# Reading an oscillator's frequency from simulation noise

Path-integral simulations replace a quantum particle by a ring of $P$ beads joined by springs. More beads describe the particle better, but they can also make its kinetic energy harder to measure. The thermodynamic estimator $K_T$ subtracts the fluctuating spring energy from a constant, so all the spring noise survives. Anyone planning a run needs to know how much noise to expect, and that depends on $\beta\hbar\omega$, the oscillator's quantum of energy divided by the thermal energy $1/\beta$.

For oscillator X this number is not given. The exact variances for a one-dimensional harmonic oscillator reveal it.

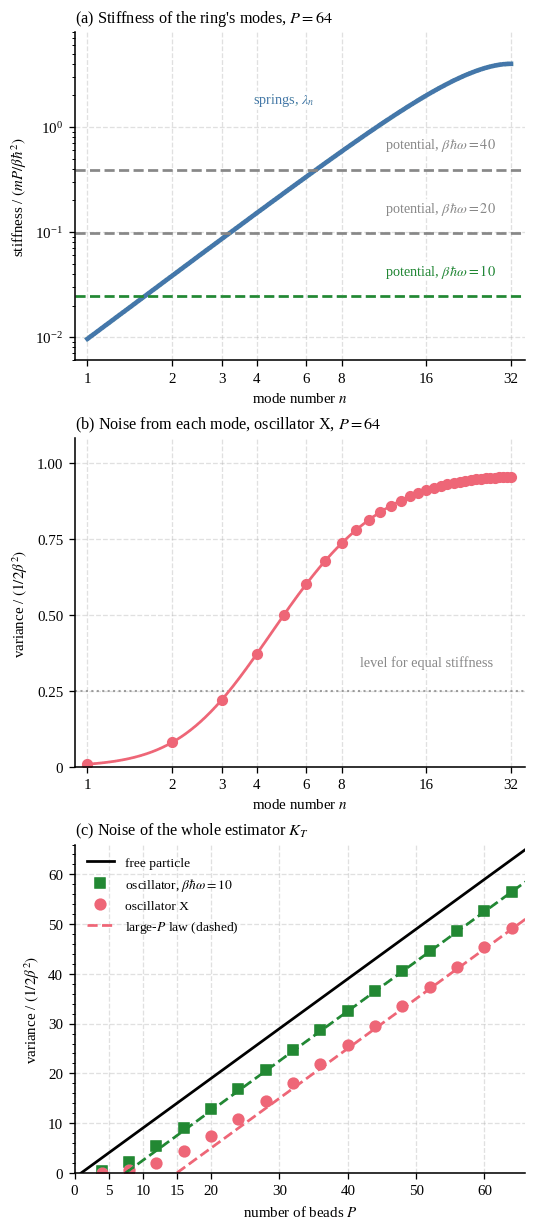

Start in panel (b). Each vibration mode $n$ of the ring is held by the springs and by the potential. Its noise, in the units drawn, is the square of the springs' share of the total stiffness. When both are equally stiff, the share is $1/2$ and the noise $1/4$: the dotted line. Find where the salmon curve crosses it, and carry that $n$ up to panel (a), which has the same number of beads. The dashed line that meets the blue curve there carries the label of oscillator X.

Panel (c) gives a second reading, from the whole ring. For a cold oscillator ($\beta\hbar\omega \gg 1$) with many beads, the variance in these units approaches $P-\tfrac34\beta\hbar\omega$. The salmon dashed line reaches zero at $P=15$, so

$$\beta\hbar\omega=\frac{15}{0.75}=20.$$

One mode's stiffness and the total noise lead to the same parameter. With the temperature known, $\omega$ follows.

The salmon circles also set the price of a finer path. Going from 32 to 64 beads raises the variance from about 18 to about 49. Keeping the same statistical error then takes $49/18\approx2.7$ times as many independent configurations, besides the extra work of moving twice as many beads.